# Margin comments on carry-free signed-digit addition

**The statement.** Take an integer radix $r\ge2$, digits from $-a$ to $a$ with $1\le a\le r-1$, and operands $\sum x_ir^i$ and $\sum y_ir^i$ with $n\ge2$ positions, $i=0,\dots,n-1$. Each position splits its digit sum $p_i=x_i+y_i$ into an outgoing transfer and an interim digit, then adds the incoming transfer:

$$p_i=r\,t_{i+1}+w_i,\qquad s_i=w_i+t_i,\qquad t_i\in\{-1,0,1\}.$$

With $t_0=0$ and $s_n=t_n$, the transfers cancel in $\sum s_ir^i$, which equals the sum of the operands. A *local rule* is a function $t_{i+1}=t(p_i)$, the same at every position. It is *carry-free* if $|s_i|\le a$ for all operands. Avizienis's condition states that such a rule exists if and only if

$$2a\ge r+1.$$

**At "only if".** Let two neighbouring sums both equal $2a$. The upper position gives $s=2a-(r-1)\,t(2a)$, which exceeds $a$ unless $t(2a)=1$. Likewise $t(-2a)=-1$. Both signs of transfer therefore occur, whatever the sum at the receiving position, so every interim digit must obey

$$|w|\le a-1.$$

Now take $p=a$. Transfers $0$ and $-1$ leave $w\ge a$, so $t=1$ and $w=a-r$. The bound becomes $r-a\le a-1$, which is the condition.

**At "if".** Choose $t=1$ for $p\ge a$, $t=-1$ for $p\le-a$, and $t=0$ otherwise. For $a\le p\le2a$ the interim digit runs from $a-r$ to $2a-r$. The lower end is at least $-(a-1)$ by the condition, and the upper end is at most $a-1$ because $a\le r-1$. Negative sums follow by symmetry, and sums with $|p|<a$ already meet the bound.

**At "dimensions".** Multiplying all weights $r^i$ by a common unit changes no digit, so the parameters are the pure numbers $r$, $a$ and $n$. Define the surplus of digit values $\rho$ and the reach $h$:

$$\rho=2a+1-r,\qquad h=\sum_{j=1}^{\infty}a\,r^{-j}=\frac{a}{r-1}.$$

The reach bounds the value of all lower digits in units of the weight of a position. Since $\rho=(r-1)(2h-1)$, the condition has two equivalent forms:

$$\rho\ge2,\qquad h\ge\frac12+\frac1{r-1}.$$

To change scale, treat $g$ positions as one digit. The radix becomes $r^g$ and the largest digit becomes $a(r^g-1)/(r-1)$. For $\rho\ge0$ no intermediate value is missed, because runs of $2a+1$ integers spaced by $r$ abut or overlap. Grouping leaves $h$ unchanged and multiplies the surplus:

$$\rho_g=\rho\,\frac{r^g-1}{r-1}.$$

**At "small and large $a$".** The surplus distinguishes four regimes. Since $r=2a+1-\rho$, the case $\rho=0$ requires odd $r$ and the case $\rho=1$ requires even $r$.

- For $\rho<0$ the digits miss a residue modulo $r$, so some integers have no representation.
- For $\rho=0$ every $\rho_g$ vanishes, and no grouping meets the condition.
- For $\rho=1$ the condition fails, but pairs of positions meet it, since $\rho_2=r+1$.
- For $\rho\ge2$, transfer $0$ is admissible for $0\le p\le a-1$ and transfer $1$ for $r-a+1\le p\le2a$. These ranges share $\rho-2$ sums. The rule is thus forced at $\rho=2$, while at $a=r-1$ there are $r-3$ positive sums with a free choice.

**At "small and large $r$".** The admissible $a$ run from $a_{\min}=\lfloor r/2\rfloor+1$ to $r-1$, which makes $\lfloor(r-1)/2\rfloor$ values. There is none at $r=2$, one each at $r=3$ and $r=4$, and a choice from $r=5$ upward. The crossover $r=3$ is where the threshold on $h$ meets the ceiling $h=1$.

The smallest admissible set has $r+c$ values, with $c=2$ for odd $r$ and $c=3$ for even $r$. Define the storage overhead as $\eta=\ln(2a+1)/\ln r-1$. Expanding the logarithms at large $r$ gives, for the smallest and largest sets,

$$\eta_{\min}=\frac{\ln(1+c/r)}{\ln r}=\frac{c}{r\ln r}\left[1-\frac{c}{2r}+O(r^{-2})\right],$$

$$\eta_{\max}=\frac{\ln(2-1/r)}{\ln r}=\frac{1}{\ln r}\left[\ln2-\frac1{2r}+O(r^{-2})\right].$$

| $r$ | $a_{\min}$ | $\eta_{\min}$ | two-term expansion of $\eta_{\min}$ | $\eta_{\max}$ |
|---|---|---|---|---|
| 4 | 3 | 0.404 | 0.338 | 0.404 |
| 16 | 9 | 0.0620 | 0.0613 | 0.239 |
| 256 | 129 | 0.00210 | 0.00210 | 0.125 |

If each digit is stored in whole bits and $r=2^b$ with $b\ge2$, every admissible set has between $2^b$ and $2^{b+1}$ values. It then takes $b+1$ bits, an overhead of $1/b$ for any admissible $a$.

**At "radix 2 fails".** With digits $-1,0,1$ we have $\rho=1$ and $h=1$, against a threshold of $3/2$, although the overhead $\eta$ is 0.585. The bound $|w|\le a-1$ demands $w=0$, but an odd sum leaves an odd interim digit. Every local rule therefore fails.

To measure the failure, take $t=\pm1$ for $p=\pm2$ and $t=0$ otherwise. Repeat this pass on its own output until all digits are in range. Each position emits at most once, by induction: position $0$ receives nothing, and a position that receives at most one transfer stays within $-1,\dots,1$ after emitting.

Hence a position holds $\pm2$ after $k$ passes if and only if the original sums, read downward from it, are $k$ ones followed by a two, or the negative of that pattern. The worst case, $p_0=2$ with all other sums equal to $1$, takes $n$ passes.

Assume as a model that the operand digits are independent and uniform on $-1,0,1$. Each of the sums $\pm1$ then has probability $2/9$, and each of $\pm2$ has probability $1/9$. At a position $i\ge k$ the pattern has probability

$$q_k=2\cdot\frac19\left(\frac29\right)^k=\left(\frac29\right)^{k+1}.$$

A single pass overflows at a given position $i\ge1$ with probability $q=q_1$, which is 0.0494.

**At "short and long words".** Let $P_n$ be the probability that one pass suffices. An overflow at the top position requires $\pm2$ just below it, and a position with that sum cannot itself overflow. The remaining $n-2$ positions are independent of these two, so

$$P_n=P_{n-1}-qP_{n-2},\qquad P_0=P_1=1.$$

For short words, $nq\ll1$, iteration gives

$$P_n=1-(n-1)q+\binom{n-2}{2}q^2-\cdots.$$

The characteristic roots are $\mu_\pm=\tfrac12\left(1\pm\sqrt{1-4q}\right)$, and the full solution is

$$P_n=\frac{\mu_+^{\,n+1}}{\mu_+-\mu_-}\left[1-\left(\frac{\mu_-}{\mu_+}\right)^{n+1}\right].$$

For long words the bracket tends to one and $P_n$ decays exponentially. From $\mu_+=1-q-q^2+O(q^3)$, the decay length that separates the two regimes is

$$n_c=-\frac1{\ln\mu_+}=\frac1q-\frac32+O(q).$$

It equals 18.69 positions, and the two-term expansion gives 18.75. For a word of 64 positions, one pass suffices with probability 0.0345.

The probability $P_n$ is plotted against the word length, treated as continuous, for uniform radix-2 digits with $q$ equal to 0.0494, together with the short-word series to orders $q$ and $q^2$. Both truncations follow the full solution for $n\ll n_c$ and have left it by $n_c$, the first falling below it and the second staying above. The first-order form turns negative beyond 21.25 positions, while the full solution continues its exponential decay.

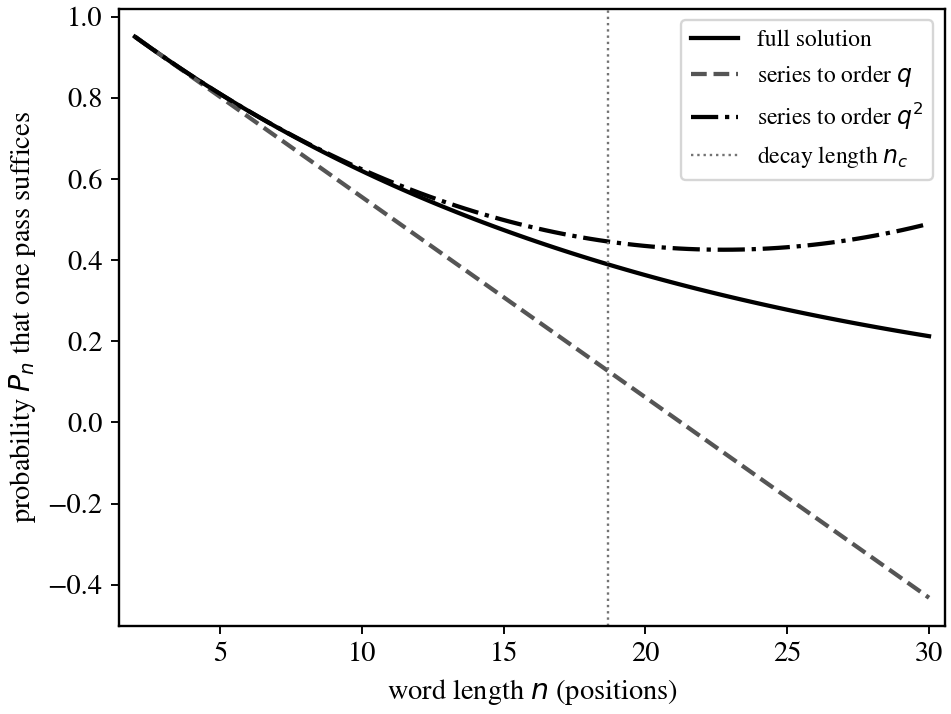

**At "how many passes".** The expected number of digits out of range after $k\le n$ passes is $E_k=(n-k)(2/9)^{k+1}$. Treat $k$ as continuous and put $\lambda=\ln(9/2)$. The crossover $E_k=1$ obeys $(k+1)\lambda=\ln(n-k)$. Expanding $\ln(n-k)\simeq\ln n-k/n$ for large $n$ gives

$$k_*\simeq k_0-\frac{k_0}{\lambda n},\qquad k_0=\frac{\ln n}{\lambda}-1.$$

For 64 positions, $k_0$ is 1.765, the corrected value is 1.747, and the numerical root is 1.747. By Markov's inequality, the probability of needing more than $k$ passes is at most $E_k$, which is 0.00155 for 6 passes. The crossover grows as $\ln n$, while the worst case grows as $n$.

**At "local digit sum alone".** Dropping this premise restores bounded propagation in radix 2. For even $p_i$ take $w_i=0$. For odd $p_i$ take $w_i=-1$ if $p_{i-1}\ge0$ and $w_i=+1$ otherwise, with $p_{-1}=0$.

The transfer $t_i=(p_{i-1}-w_{i-1})/2$ lies in $\{0,1\}$ when $p_{i-1}\ge0$ and in $\{-1,0\}$ otherwise. It therefore never has the same sign as a nonzero $w_i$, and $|s_i|\le1$. Each result digit depends on the three sums $p_i$, $p_{i-1}$ and $p_{i-2}$, for any $n$.

Pairing positions instead gives $r=4$, $a=3$ and $\rho=3$, which meets the condition. Each radix-4 result digit then depends on four of the original positions, and a pair is stored in three bits instead of four.